# Matrix of a scalar product and the fine structure of $^4T_2$

## Problem

(a) The tensor operators $T^f$ and $U^f$ act on separate parts of a system with the symmetry of the cubic group $O$. Express the matrix of $Q=\sum_m T_mU_m$ between coupled states $|(ab)ck\rangle$ through a $W$ coefficient.

(b) Model Cr³⁺ in MgO as a $d^3$ ion on a rigid octahedral site, with the spin–orbit operator $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ and an assumed $\zeta$ of 240 cm⁻¹. Find the first-order splitting of $^4T_2$. Angular momenta are in units of $\hbar$ and energies are wavenumbers.

## Conventions and preparation

**Part (a).** The irreps are single-valued and are taken as real orthogonal matrices; no irrep occurs twice in a product of two. Write $[c]$ for the dimension of $c$. Set $(-1)^a=-1$ for $A_2,T_1$ and $+1$ for $A_1,E,T_2$; a sum in the exponent means a product of these signs. Real $V$ coefficients, with unit sum of squares over all components, define the coupled states and the reduced elements:

$$|(ab)ck\rangle=\sqrt{[c]}\sum_{\alpha\beta}V(abc;\alpha\beta k)\,|a\alpha\rangle|b\beta\rangle,\qquad \langle a\alpha|T_m|a'\alpha'\rangle=\langle a\|T\|a'\rangle\,V(aa'f;\alpha\alpha'm),\tag{1}$$

and likewise for $U$. The ket $|(ba)ck\rangle$ combines the same product states with the coefficients $V(bac)$. A cyclic permutation of the irreps, together with their components, leaves $V(abc)$ unchanged, and a transposition multiplies it by $(-1)^{a+b+c}$. With all component labels suppressed and summed over,

$$W(abc;b'a'f)=\sum V(abc)\,V(aa'f)\,V(bfb')\,V(cb'a').\tag{2}$$

Abbreviate $R=\langle a\|T\|a'\rangle\langle b\|U\|b'\rangle$.

**Part (b).** The quartets of $d^3$ are $^4F$ and $^4P$, and $T_2$ occurs once among them, in $^4F$. A quartet spin function is symmetric, so each $\mathbf s_i$ acts as $\mathbf S/3$ and the operator becomes $(\zeta/3)\,\mathbf L\cdot\mathbf S$.

The $T_2$ states of $L=3$ rotate like $u_x=x(y^2-z^2)$ and its cyclic partners $u_y,u_z$. With $L_z=-i(x\partial_y-y\partial_x)$,

$$L_zu_x=\tfrac i2\,u_y+\tfrac i2\,y(5y^2-3r^2),$$

where the last term belongs to $T_1$. Let $\tilde{\mathbf L}$ act on $u_x,u_y,u_z$ as a unit angular momentum acts on $x,y,z$, so that $\tilde L_zu_x=iu_y$. Since $T_1$ occurs once in $T_2\otimes T_2$, this one element fixes the projection of $\mathbf L$ on $T_2$ as $\tilde{\mathbf L}/2$. Hence

$$H=\lambda\,\mathbf S\cdot\tilde{\mathbf L},\qquad \lambda=\zeta/6.\tag{3}$$

The spin spans $\Gamma_8$ of the double group, and $\Gamma_8\otimes T_2=\Gamma_6+\Gamma_7+2\Gamma_8$. The spin irrep is double-valued and $\Gamma_8$ is repeated, so the premises of (a) are not met. We therefore couple to $\mathbf J=\mathbf S+\tilde{\mathbf L}$, which commutes with $H$ and has no repeated value. With $\Gamma_6$ the irrep of spin $\tfrac12$ and $T_2=A_2\otimes T_1$, the levels $J=\tfrac12,\tfrac32,\tfrac52$ span $\Gamma_7$, $\Gamma_8$ and $\Gamma_6+\Gamma_8$.

Clebsch–Gordan coefficients with Condon–Shortley phases then replace $\sqrt{[c]}\,V$, and a $6j$ symbol replaces $W$. The values needed are

$$w_J=\begin{Bmatrix}\tfrac32&1&J\\ 1&\tfrac32&1\end{Bmatrix},\qquad \sqrt{90}\,w_J=\tfrac52,\ -1,\ -\tfrac32\quad\text{for }J=\tfrac12,\ \tfrac32,\ \tfrac52 .$$

## A wrong attempt

**This attempt is wrong: one of its four steps is false.**

**Step 1.** $Q$ is invariant. By Schur's lemma its matrix is $\delta_{cc'}\delta_{kk'}M$, with $M$ independent of $k$. Insert (1) and average over $k$, which cancels the factor $[c]$:

$$M=R\sum V(abc)\,V(a'b'c)\,V(aa'f)\,V(bb'f).\tag{4}$$

**Step 2.** To match (2), write $V(bb'f)=(-1)^{b+b'+f}\,V(bfb')$.

**Step 3.** The order in which two irreps are coupled does not matter, so $|(a'b')ck\rangle=|(b'a')ck\rangle$ and $V(a'b'c)=V(b'a'c)=V(cb'a')$. Then

$$M^{\text{wrong}}=(-1)^{b+b'+f}\,W(abc;b'a'f)\,R.\tag{5}$$

**Step 4.** In (b), accordingly, couple the bra with the spin first and the ket with the orbit first. With $\alpha,\alpha'$ the spin projections and $\beta,\beta'$ the orbital ones, the finite sum is

$$E_J^{\text{wrong}}=\sum\langle\tfrac32\alpha,1\beta|Jk\rangle\,\langle\alpha\beta|H|\alpha'\beta'\rangle\,\langle1\beta',\tfrac32\alpha'|Jk\rangle=-\sqrt{90}\,\lambda\,w_J .$$

The wrong levels are $-\tfrac52\lambda$, $+\lambda$ and $+\tfrac32\lambda$ for $J=\tfrac12,\tfrac32,\tfrac52$.

## The symptom

The trace of a product of operators on separate parts factorises. Each component of an angular momentum is traceless, so

$$\operatorname{Tr}H=\lambda\sum_m\operatorname{Tr}S_m\,\operatorname{Tr}\tilde L_m=0 .$$

The levels, weighted with their degeneracies $2J+1$, must therefore sum to zero. The attempt gives

$$2\left(-\tfrac52\lambda\right)+4\lambda+6\left(\tfrac32\lambda\right)=8\lambda .$$

An overall change of sign would give $-8\lambda$, so the fault is not a common sign of the reduced elements.

The sum of squares, in contrast, is correct. The operator gives $\operatorname{Tr}H^2=3\cdot5\cdot2\,\lambda^2=30\lambda^2$, and the attempt gives $\left(\tfrac{25}2+4+\tfrac{27}2\right)\lambda^2=30\lambda^2$. A correct sum of squares with a wrong sum points to a sign that depends on $J$.

## The faulty line

Step 3 is false. Exchanging the coupled irreps is a transposition, so

$$|(b'a')ck\rangle=(-1)^{a'+b'+c}\,|(a'b')ck\rangle .\tag{6}$$

For angular momenta the corresponding factor is $(-1)^{a'+b'-c}$. In (b) it equals $(-1)^{5/2-J}$, which is $-1$ for $J=\tfrac32$ and $+1$ for the other two levels. In the basis $|\alpha,\beta\rangle$, for example,

$$|(S\tilde L)\tfrac32\,\tfrac32\rangle=\sqrt{\tfrac35}\,|\tfrac32,0\rangle-\sqrt{\tfrac25}\,|\tfrac12,1\rangle=-|(\tilde LS)\tfrac32\,\tfrac32\rangle .$$

Step 3 thus assigns this state the squared norm $-1$. In a diagonal element the sign cancels if bra and ket are both reordered, but the attempt reordered the ket and left the bra as it was.

## The mended derivation

**Part (a).** Steps 1 and 2 stand. Step 3 becomes

$$V(a'b'c)=(-1)^{a'+b'+c}\,V(cb'a').$$

Multiply this sign by that of Step 2 and use $(-1)^{2b'}=1$. Equation (4) then gives

$$\boxed{\langle(ab)ck|Q|(a'b')c'k'\rangle=\delta_{cc'}\delta_{kk'}\,(-1)^{a'+b+c+f}\,W(abc;b'a'f)\,\langle a\|T\|a'\rangle\langle b\|U\|b'\rangle}\tag{7}$$

under the premises stated for (a). For $a=a'$ and $b=b'$ the whole dependence on $c$ lies in $(-1)^cW$. Ratios of intervals are therefore independent of the reduced elements, which is the point-group form of the Landé interval rule.

As a check, take $a=a'=f=T_1$ and $b=b'=T_2$. For three triply degenerate irreps, $V$ is $\varepsilon_{\alpha\beta\gamma}/\sqrt6$ when it is odd under transposition and $|\varepsilon_{\alpha\beta\gamma}|/\sqrt6$ when it is even, with $\varepsilon$ the Levi-Civita symbol. Equation (2) gives $W=\tfrac16$ for both $c=T_1$ and $c=T_2$. Let $T_m$ and $U_m$ both have the matrix $-i\varepsilon_{\alpha\alpha'm}$, so that $R=-6$.

Equation (7) yields $+1$ for $T_1$ and $-1$ for $T_2$, whereas (5) yields $+1$ for both. Directly, $Q$ has the elements $\delta_{\alpha\beta'}\delta_{\beta\alpha'}-\delta_{\alpha\beta}\delta_{\alpha'\beta'}$. Its eigenvalue is $+1$ on the symmetric $T_1$ states and $-1$ on the antisymmetric $T_2$ states, in agreement with (7).

**Part (b).** The counterpart of (7) for angular momenta is Racah's formula. With spherical components, $Q=\sum_q(-1)^qT_qU_{-q}$, and reduced elements normalised so that $\langle j\|\mathbf j\|j\rangle=\sqrt{j(j+1)(2j+1)}$, it reads

$$M=(-1)^{a'+b+c}\begin{Bmatrix}a&b&c\\ b'&a'&f\end{Bmatrix}R .$$

Put $a=a'=\tfrac32$, $b=b'=f=1$, $c=J$ and $R=\sqrt{15}\,\sqrt6$:

$$E_J=(-1)^{5/2+J}\sqrt{90}\,\lambda\,w_J=-\tfrac52\lambda,\ -\lambda,\ +\tfrac32\lambda\quad\text{for }J=\tfrac12,\ \tfrac32,\ \tfrac52 .\tag{8}$$

The weighted sum is now $(-5-4+9)\lambda=0$. Squaring $\mathbf J=\mathbf S+\tilde{\mathbf L}$ confirms (8) independently:

$$E_J=\tfrac\lambda2\left[J(J+1)-\tfrac{23}4\right],\qquad E_J-E_{J-1}=\lambda J .$$

## Size of the error

The assumed $\zeta$ gives $\lambda$ = 40 cm⁻¹. The following values are those of the model: a pure $d^3$ configuration on a rigid site, to first order in $\zeta$.

| Level | $J$ | States | Correct energy | Correct (cm⁻¹) | Wrong (cm⁻¹) |
|---|---|---|---|---|---|
| $\Gamma_7$ | $\tfrac12$ | 2 | $-5\zeta/12$ | −100 | −100 |
| $\Gamma_8$ | $\tfrac32$ | 4 | $-\zeta/6$ | −40 | 40 |
| $\Gamma_6+\Gamma_8$ | $\tfrac52$ | 6 | $+\zeta/4$ | 60 | 60 |

The slip puts the $J=\tfrac32$ level too high by $2\lambda=\zeta/3$, which is 80 cm⁻¹ or 9.92 meV. This is half of the total spread $4\lambda$ = 160 cm⁻¹. The spread and the order of the levels are unchanged, so neither reveals the slip.

The centre of gravity moves from zero to $2\lambda/3$ = 26.7 cm⁻¹. The lower and upper intervals come out as 140 and 20 cm⁻¹, in the ratio $7:1$. The correct intervals are 60 and 100 cm⁻¹, in the Landé ratio $3:5$.

The three correct levels lie on the Landé parabola $\tfrac\lambda2\left[J(J+1)-\tfrac{23}4\right]$, drawn against a continuous $J$ for $\lambda$ = 40 cm⁻¹, while the wrong $J=\tfrac32$ level lies 80 cm⁻¹ above it. The other two levels of the attempt coincide with the correct ones and are not marked separately. The one misplaced level thus accounts for the whole shift of the centre of gravity from zero to 26.7 cm⁻¹, shown by the horizontal lines.

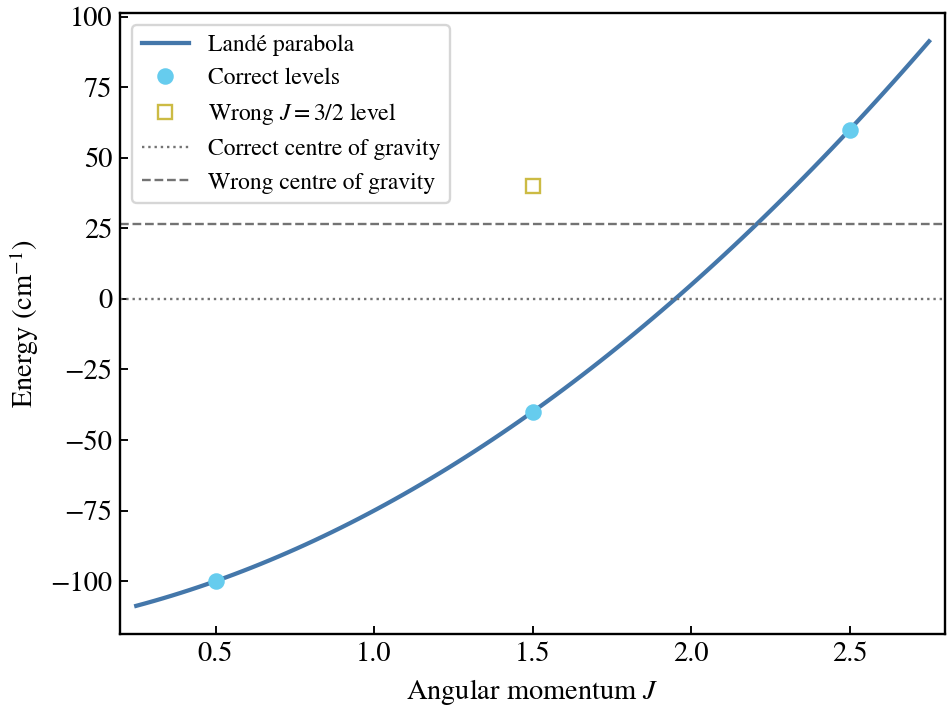

